# The dual fermion transformation and the lattice–dual relations

## 1. Conventions and statement

Take a one-orbital Hubbard model on $N$ equivalent sites, with band energy $\varepsilon_k$, on-site repulsion $U$, chemical potential $\mu$ and finite inverse temperature $\beta$. Set $\hbar=1$.

- Grassmann fields are expanded as $c(\tau)=\beta^{-1/2}\sum_n e^{-i\omega_n\tau}c_n$, with $\omega_n=(2n+1)\pi/\beta$ and $z=i\omega_n$.
- The weight is $e^{-S}$, and every propagator carries the sign $G=-\langle c\bar c\rangle$.
- A product such as $\bar cWc$ is summed over site, spin and frequency.
- Integrals are regularised by finitely many time slices and written in continuum notation.

The lattice action is

$$S=-\bar c\,(z+\mu-\varepsilon)\,c+S_U,\qquad S_U=U\sum_i\int_0^\beta d\tau\,n_{i\uparrow}n_{i\downarrow}.$$

The reference system has one impurity on each site, with a freely chosen hybridisation function $\Delta(z)$ common to all sites and both spins:

$$S_{\rm ref}=-\bar c\,(z+\mu-\Delta)\,c+S_U,\qquad S=S_{\rm ref}-\bar cWc,\qquad W_k=\Delta-\varepsilon_k. \tag{1}$$

No symmetry is broken. The impurity propagator $g$, the lattice propagator $G$ and $W$ are then diagonal in momentum, spin and frequency, and they commute. The self-energies are defined by

$$g^{-1}=z+\mu-\Delta-\Sigma_{\rm imp},\qquad G^{-1}=z+\mu-\varepsilon_k-\Sigma.$$

Subtracting gives

$$\Sigma-\Sigma_{\rm imp}=g^{-1}+W-G^{-1}. \tag{2}$$

**Cumulants.** With Grassmann sources $\eta,\bar\eta$, define

$$e^{K[\bar\eta,\eta]}=\left\langle e^{\bar\eta c+\bar c\eta}\right\rangle_{\rm ref},\qquad K=-\bar\eta g\eta+K'. \tag{3}$$

The reference sites are independent, so $K$ is a sum of single-site terms. The part $K'$ collects the cumulants with four or more legs. Let numerals label spin and frequency on one site. Then

$$K'=\frac14\sum_{\rm sites}\sum_{1234}\chi_{1234}\,\bar\eta_1\eta_2\bar\eta_3\eta_4+\dots,$$

$$\chi_{1234}=\langle c_1\bar c_2c_3\bar c_4\rangle_{\rm ref}-g_1g_3\,(\delta_{12}\delta_{34}-\delta_{14}\delta_{32}).$$

An impurity vertex is a cumulant with a factor $g$ removed from each leg. The four-leg vertex is $\gamma_{1234}=\chi_{1234}/(g_1g_2g_3g_4)$.

**Result.** The lattice problem is equivalent to a theory of dual fermions $f$ with the local interaction

$$V[\bar f,f]=-K'[\bar fg^{-1},g^{-1}f]=-\frac14\sum_{\rm sites}\sum_{1234}\gamma_{1234}\,\bar f_1f_2\bar f_3f_4+\dots \tag{4}$$

and the bare propagator

$$\tilde G_0(k)=\left[g^{-1}+\Delta-\varepsilon_k\right]^{-1}-g=-\frac{g^2W_k}{1+gW_k}. \tag{5}$$

The full dual propagator $\tilde G$ and the dual self-energy $\tilde\Sigma=\tilde G_0^{-1}-\tilde G^{-1}$ determine the lattice quantities through

$$\tilde G=g^2\,(W^2G-W), \tag{6}$$

$$\Sigma(k)=\Sigma_{\rm imp}+\frac{\tilde\Sigma(k)}{1+g\tilde\Sigma(k)}. \tag{7}$$

The diagram of first order in $\gamma$ is

$$\tilde\Sigma^{(1)}_1=-\sum_3\gamma_{1133}\,\tilde G_{0,\rm loc}(3),\qquad \tilde G_{0,\rm loc}=\frac1N\sum_k\tilde G_0(k). \tag{8}$$

## 2. Route A: Grassmann Hubbard–Stratonovich transformation

**A1. Decouple.** For an invertible matrix $A$, the Gaussian Grassmann integral is

$$\int D\bar fDf\;e^{-\bar fAf+\bar fj+\bar jf}=\det A\;e^{\bar jA^{-1}j}.$$

Choose $A=(gWg)^{-1}$, $j=g^{-1}c$ and $\bar j=\bar cg^{-1}$. Then $\bar jA^{-1}j=\bar cWc$, and

$$e^{\bar cWc}=\det(gWg)\int D\bar fDf\;\exp\left[-\bar f(gWg)^{-1}f+\bar fg^{-1}c+\bar cg^{-1}f\right]. \tag{9}$$

On the right the intersite coupling acts on $f$, while $c$ couples to $f$ within each site.

**A2. Integrate out the original fermions.** Add sources to the lattice problem:

$$Z[\bar J,J]=Z_{\rm ref}\left\langle e^{\bar cWc+\bar Jc+\bar cJ}\right\rangle_{\rm ref}.$$

Insert (9). The average over $c$ is (3), taken at $\eta=g^{-1}f+J$ and $\bar\eta=\bar fg^{-1}+\bar J$:

$$Z[\bar J,J]=Z_{\rm ref}\det(gWg)\int D\bar fDf\;e^{-\bar f(gWg)^{-1}f+K[\bar fg^{-1}+\bar J,\;g^{-1}f+J]}. \tag{10}$$

**A3. Read off the dual action.** At $J=\bar J=0$, the quadratic part of $K$ contributes $-\bar fg^{-1}f$ to the exponent and the rest contributes $-V$. The exponent is $-\tilde S$, with

$$\tilde S=-\bar f\,\tilde G_0^{-1}f+V,\qquad \tilde G_0^{-1}=-g^{-1}\left(W^{-1}+g\right)g^{-1}. \tag{11}$$

Inversion gives

$$\tilde G_0=-\frac{g^2W}{1+gW}=\frac{g}{1+gW}-g.$$

This proves (4) and (5).

**A4. Shift the variables.** In (10) replace $f\to f-gJ$ and $\bar f\to\bar f-\bar Jg$. The Jacobian is 1. The sources leave $K$ and enter the Gaussian term, which becomes

$$-(\bar fg^{-1}-\bar J)\,W^{-1}\,(g^{-1}f-J).$$

Hence

$$\frac{Z[\bar J,J]}{Z[0,0]}=e^{-\bar JW^{-1}J}\left\langle e^{\bar J(gW)^{-1}f+\bar f(gW)^{-1}J}\right\rangle_{\tilde S}.$$

Compare the terms bilinear in the sources. The left side gives $-\bar JGJ$. The right side gives $-\bar JW^{-1}J-\bar J(gW)^{-1}\tilde G(gW)^{-1}J$. Therefore

$$G=\frac1W+\frac{\tilde G}{g^2W^2}, \tag{12}$$

which is (6).

**A5. Convert to self-energies.** Abbreviate $M=g+g\tilde\Sigma g$. The dual Dyson equation and (11) give

$$\tilde G^{-1}=-g^{-1}\left(W^{-1}+M\right)g^{-1},\qquad \tilde G=-\frac{g^2W}{1+WM}.$$

Insert this in (12):

$$G=\frac1W\left(1-\frac1{1+WM}\right)=\frac1{M^{-1}+W}.$$

In (2) the terms $W$ cancel, leaving

$$\Sigma-\Sigma_{\rm imp}=\frac1g-\frac1{g(1+g\tilde\Sigma)}=\frac{\tilde\Sigma}{1+g\tilde\Sigma}.$$

This is (7).

**A6. First order.** Contract one pair of fields in the quartic term of (4). Both fields sit on one site, so $\langle\bar f_3f_4\rangle_0=\delta_{34}\,\tilde G_{0,\rm loc}(3)$. The vertex is antisymmetric under $1\leftrightarrow3$ and under $2\leftrightarrow4$. The four possible contractions are thus equal and cancel the factor $1/4$. What remains in the action is $\bar f\,\tilde\Sigma^{(1)}f$, with $\tilde\Sigma^{(1)}$ given by (8).

## 3. Route B: resummation of the cumulant expansion

This route starts again from (1)–(3). It expands in $W$ and sorts the graphs, without auxiliary fields.

**B1. Graph rules.** Let $p,q$ label site, spin and frequency. With left derivatives, define

$$D=-\sum_{pq}W_{pq}\,\frac{\partial}{\partial\eta_p}\frac{\partial}{\partial\bar\eta_q}.$$

Acting on $e^{\bar\eta c+\bar c\eta}$, the operator $D$ multiplies it by $\bar cWc$. Term by term in $W$, therefore,

$$\left\langle e^{\bar cWc+\bar\eta c+\bar c\eta}\right\rangle_{\rm ref}=e^{D}e^{K}. \tag{13}$$

Since $D(\eta_p\bar\eta_q)=W_{pq}$, the operator $e^D$ sums over all sets of contractions $\eta_p\bar\eta_q\to W_{pq}$, each with the sign of its permutation. This is Wick's theorem in differential form. The signs and symmetry factors are those of a fermionic Feynman expansion with these elements:

- Directed lines have the propagator $-W$, by the sign convention of Section 1.
- Nodes are the terms of the interaction $-K$. The two-leg node has the value $g$, and the higher nodes come from $-K'$.
- Uncontracted sources mark the external legs.

By the linked-cluster theorem, the logarithm of (13) is the sum of connected graphs. Its bilinear term is $-\bar\eta G\eta$. So $G$ is the sum of connected graphs with two external legs.

**B2. Cut at the bridges.** Call a line a bridge if cutting it disconnects the graph. Every node has an even number of legs, so each of the two parts must contain one external leg. The bridges thus lie in sequence between the external legs.

Define $M$ as the sum of connected two-leg graphs without a bridge. Each graph of $G$ is a unique string of such blocks joined by lines $-W$:

$$G=M-MWM+MWMWM-\dots=\frac{M}{1+WM}. \tag{14}$$

**B3. Sum the chains inside a block.** The single two-leg node contributes $g$ to $M$. In every other graph of $M$, the external legs sit on higher nodes. An external leg on a two-leg node would make the line at the other end of that node a bridge.

Each remaining two-leg node thus belongs to a unique chain that joins two legs of higher nodes. A directed chain has no symmetry of its own. The chain lengths can therefore be summed independently on every line, with the weight of the underlying graph unchanged:

$$L=-W+WgW-WgWgW+\dots=-\frac{W}{1+gW}.$$

So $M-g$ is the sum of bridgeless graphs built from higher nodes and lines $L$.

**B4. Amputate.** Write each higher cumulant as a vertex times one factor $g$ per leg. The nodes become the vertices of $V$ in (4). Each internal line receives a factor $g$ at both ends and becomes

$$gLg=-\frac{g^2W}{1+gW}=\left[g^{-1}+W\right]^{-1}-g.$$

This is $\tilde G_0$ of (5). One factor $g$ is left over at each external leg.

Between these two factors stands the sum of one-particle irreducible graphs with lines $\tilde G_0$ and interaction $V$. That sum is the diagrammatic definition of the dual self-energy. Hence

$$M=g+g\tilde\Sigma g. \tag{15}$$

The abbreviation of step A5 is thus the bridgeless part of the cumulant expansion.

**B5. Lattice relations.** Equation (14) says $G^{-1}=M^{-1}+W$. Then (2) and (15) give

$$\Sigma-\Sigma_{\rm imp}=\frac{M-g}{gM}=\frac{\tilde\Sigma}{1+g\tilde\Sigma},$$

which is (7). Summing the dual Dyson series gives

$$\tilde G=\frac{\tilde G_0}{1-\tilde\Sigma\tilde G_0}=-\frac{g^2W}{1+WM}.$$

By (14), $W^2G-W=-W/(1+WM)$, and (6) follows.

**B6. First order.** Close two legs of a four-leg node by a chain. The contraction is $\bar\eta_3\eta_4\to\delta_{34}L_{\rm loc}(3)$, where $L_{\rm loc}=\tilde G_{0,\rm loc}/g^2$. There are four equal ways to do this. The contribution to $-\bar\eta(M-g)\eta$ is

$$\sum_{13}\chi_{1133}\,L_{\rm loc}(3)\,\bar\eta_1\eta_1.$$

Division by $-g_1^2$, as (15) requires, gives (8).

## 4. Self-consistency removes the first-order diagram

Setting $\tilde\Sigma=0$ in (7) gives $\Sigma=\Sigma_{\rm imp}$. The lattice propagator is then $[g^{-1}+W]^{-1}=g+\tilde G_0$.

Dynamical mean-field theory (DMFT) fixes $\Delta$ by requiring the local part of this propagator to equal $g$ at every frequency:

$$\frac1N\sum_k\frac1{g^{-1}+\Delta-\varepsilon_k}=g\quad\Longleftrightarrow\quad\tilde G_{0,\rm loc}=0. \tag{16}$$

Under (16), the diagram (8) vanishes. All vertices are local, so every graph with a line that starts and ends on the same vertex vanishes too. This includes the one-vertex graphs made from six-leg and higher vertices. The remaining graphs of $\tilde\Sigma$ have at least two vertices.

## 5. The Hubbard dimer with an atomic reference

Take two sites joined by the hopping amplitude $-t$, with $t>0$. Then $\varepsilon_0=-t$ and $\varepsilon_\pi=t$. Work at half filling, $\mu=u\equiv U/2>0$, and choose $\Delta=0$.

In the atom, $s=2n_\downarrow-1$ is conserved and takes the values $\pm1$ with equal probability. At fixed $s$ the up electron is free, with propagator $g_s=1/(z-su)$. Averaging over $s$ gives

$$g=\frac{z}{z^2-u^2},\qquad \Sigma_{\rm imp}=u+\frac{u^2}{z}.$$

With $W=-\varepsilon_k$, equation (5) becomes

$$\tilde G_0(k)=\frac{g^2\varepsilon_k}{1-g\varepsilon_k},\qquad \tilde G_{0,\rm loc}=\frac{g^3t^2}{1-g^2t^2}.$$

For the dimer, (16) reduces to $\Delta(g^{-1}+\Delta)=t^2$. The atomic reference does not satisfy it, so (8) has to be evaluated.

### The dual side at order $t^2$

Each line is $O(t)$, and a line closed on one vertex is $O(t^2)$. A graph with two or more vertices has at least three lines. At fixed $\beta$, the order $t^2$ therefore comes from (8) alone:

$$\tilde\Sigma(z)=-\frac{t^2}{g(z)^2}\sum_{n'\sigma'}\chi_{1133}\;g(z')+O(t^3).$$

Here $1=(\uparrow,n)$, $3=(\sigma',n')$ and $z'=i\omega_{n'}$.

*Equal spins.* Apply Wick's theorem at fixed $s$, average, and subtract the disconnected part. The covariance of $g_s(z)$ and $g_s(z')$ remains:

$$\chi_{1133}=(1-\delta_{nn'})\,\frac{u^2}{(z^2-u^2)(z'^2-u^2)}.$$

Since $g(z')$ is odd, the term without $\delta_{nn'}$ sums to zero. The other term contributes $u^2t^2/[z(z^2-u^2)]$ to $\tilde\Sigma$.

*Both spins.* Introduce Hermitian Majorana operators with $\{a_j,a_l\}=\delta_{jl}$:

$$c_\uparrow=\frac{a_1+ia_2}{\sqrt2},\qquad c_\downarrow=\frac{a_3+ia_4}{\sqrt2}.$$

Up to a constant, the atomic Hamiltonian is $-Ua_1a_2a_3a_4$. It is invariant under even permutations of the $a_j$ and under sign changes of any two.

1. Because $g(z')$ is odd, the loop splits into four terms of the same form, one for each $a_j$.
2. Changing the signs of $a_1$ and $a_3$ excludes a mixed external pair $a_1a_2$. The pairs $a_1a_1$ and $a_2a_2$ contribute equally, so consider $a_1a_1$.
3. The loop of $a_1$ gives zero. The Hamiltonian equals $iu\,a_1b$ with the Majorana operator $b=2ia_2a_3a_4$, so $a_1$ has no four-leg cumulant.
4. The loops of $a_2$, $a_3$ and $a_4$ are equal by cyclic permutation. The equal-spin loop contains one of these three.

The total is three times the equal-spin term:

$$\tilde\Sigma=\frac{3u^2t^2}{z(z^2-u^2)}+O(t^3). \tag{17}$$

### The lattice side by diagonalisation

Write $\varepsilon=\varepsilon_k$ and $r=\sqrt{u^2+4t^2}$. Add the constant $u$ to the grand-canonical Hamiltonian. Its sixteen levels are:

- $u$ for the empty state, the full state and the odd-parity singlet;
- $-u$ for the triplet;
- $\pm t$ for one or three electrons, with four states for each sign;
- $\pm r$ for the even singlets.

The even singlets are the eigenstates of the block with diagonal elements $\pm2\varepsilon$ and off-diagonal element $u$, in the basis of doubly occupied orbitals. The partition function is

$$Z=6\cosh\beta u+2\cosh\beta r+8\cosh\beta t.$$

The operator $c^\dagger_{k\uparrow}$ causes the following transitions $E_i\to E_f$. Squared matrix elements are summed over degenerate states.

| Pole $E_f-E_i$ | Transitions | Squared element of each |
|---|---|---|
| $\varepsilon-u$ | $u\to\varepsilon$ and $-\varepsilon\to-u$ | $3/2$ |
| $\varepsilon+u$ | $-u\to\varepsilon$ and $-\varepsilon\to u$ | $3/2$ |
| $r-\varepsilon$ | $\varepsilon\to r$ and $-r\to-\varepsilon$ | $(1+2\varepsilon/r)/2$ |
| $-r-\varepsilon$ | $\varepsilon\to-r$ and $r\to-\varepsilon$ | $(1-2\varepsilon/r)/2$ |

In the Lehmann sum each transition carries the thermal factor $(e^{-\beta E_i}+e^{-\beta E_f})/Z$. Combining the poles in pairs gives

$$G=\frac{w}{z-\varepsilon-\dfrac{u^2}{z-\varepsilon}}+\frac{1-w}{z-\varepsilon-\dfrac{u^2}{z+3\varepsilon}},\qquad w=\frac{6(\cosh\beta u+\cosh\beta t)}{Z}. \tag{18}$$

At fixed $\beta$, $w=3/4+O(t^2)$. Equation (18) averages over two self-energies $u^2/(z+d)$, with $d=-\varepsilon$ and $d=3\varepsilon$. Through order $t^2$, the shift $d$ has mean zero and mean square $3t^2$. To this order, $\Sigma-u$ is the mean of the two self-energies plus $g$ times their variance:

$$\Sigma-\Sigma_{\rm imp}=\frac{3u^2t^2}{z^3}+g\,\frac{3u^4t^2}{z^4}+O(t^3)=\frac{3u^2t^2}{z(z^2-u^2)}+O(t^3).$$

This agrees with (17) inserted in (7).

### Values at finite hopping

Solving (14) and (15) for the dual self-energy gives

$$\tilde\Sigma=\frac1{g^2}\left[\frac1{G^{-1}+\varepsilon}-g\right]. \tag{19}$$

Take the dimer as a model of two neighbouring donors in a semiconductor, with one orbital each. Assume $U$ = 20 meV and the three values of $t$ below, and set $k_BT$ = 2.5 meV. The table gives the model's $\tilde\Sigma$ from (18) and (19) at $k=0$ and $z=i\pi/\beta$. The other momentum follows from $\tilde\Sigma(\pi)=-\tilde\Sigma(0)^*$. All entries are in meV.

| $t$ | $\operatorname{Re}\tilde\Sigma$ | $\operatorname{Im}\tilde\Sigma$ | Imaginary part of the $t^2$ term (17) |
|---|---|---|---|
| 0.2 | −4.18 × 10⁻⁴ | 0.00945 | 0.00945 |
| 1 | −0.0520 | 0.239 | 0.236 |
| 4 | −2.98 | 4.31 | 3.78 |

The $t^2$ term is imaginary and independent of $k$. The real part in the table therefore comes from higher orders.

The dual self-energy at $k=0$ and $z=i\pi/\beta$ is plotted against $t$ on logarithmic axes, for $U$ = 20 meV and $k_BT$ = 2.5 meV. At small $t$ the exact imaginary part follows the $t^2$ term (17), while the negative real part is much smaller and grows in magnitude as $t^3$. By $t$ = 4 meV the two parts are comparable, so (17) fails mainly by missing the real part.

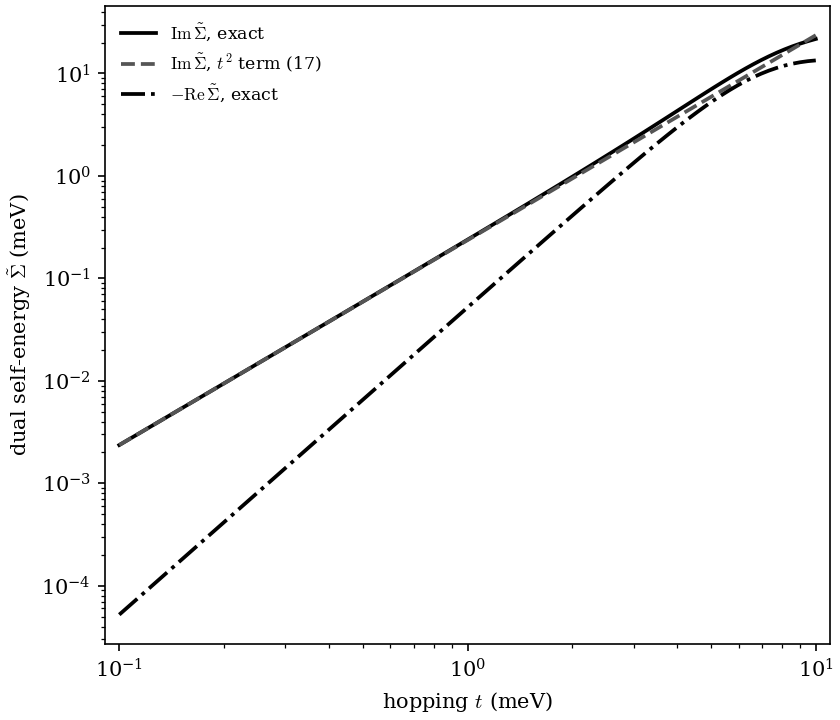

## 6. What each route assumes

**Both routes.**

- The lattice and reference actions differ by a bilinear term. The whole interaction belongs to the reference, and $U$ may have any size.
- The reference factorises over sites. This makes $V$ local, which (8) and Section 4 use.
- Translation, spin and particle-number symmetry are unbroken, so the relations take scalar form.
- The partition functions are nonzero, and $g\neq0$ so that legs can be amputated. The denominators $1+gW$, $1+WM$ and $1+g\tilde\Sigma$ are nonzero.
- $V$ contains the cumulants of all orders.
- $\Delta$ is arbitrary in (4)–(8). Condition (16) is an additional choice, used to remove the graphs with a line closed on one vertex.

**Route A.**

- $W$ is invertible, as (9) and (12) require. For the dimer with $\Delta=0$ this means $t\neq0$. The form (6) contains no inverse of $W$ and extends to its zeros by continuity.
- Steps A1–A5 use Gaussian integration and a shift of variables, with no series expansion.
- $\tilde G$ is defined as an average with the action $\tilde S$. The dual self-energy is defined by the Dyson equation, which requires $\tilde G\neq0$.

**Route B.**

- No inverse of $W$ is needed.
- $\tilde\Sigma$ is defined as a sum of graphs. The rearrangements are identities between power series in $\lambda$, where $W\to\lambda W$.
- For finitely many sites and time slices, $G$ is a rational function of $\lambda$ that is regular at $\lambda=0$. The series then converge near zero, and the identities continue to $\lambda=1$ wherever both sides are finite. Summing the series directly at $\lambda=1$ requires in addition that it converge there.
- The expansion is made at fixed $\beta$.

The dimer shows that the last premise is needed. Let $\beta\to\infty$ at fixed $t$ and $z$. Since $r$ exceeds both $u$ and $t$, the weight $w$ tends to zero, and (18) gives $\Sigma=u+u^2/(z+3\varepsilon_k)$. Equation (19) then yields

$$\tilde\Sigma=-\frac{3u^2\varepsilon_k}{z^2}+O(t^2).$$

This is linear in $t$, whereas (17) starts at $t^2$. The expansion in $t$ and the limit $\beta\to\infty$ do not commute.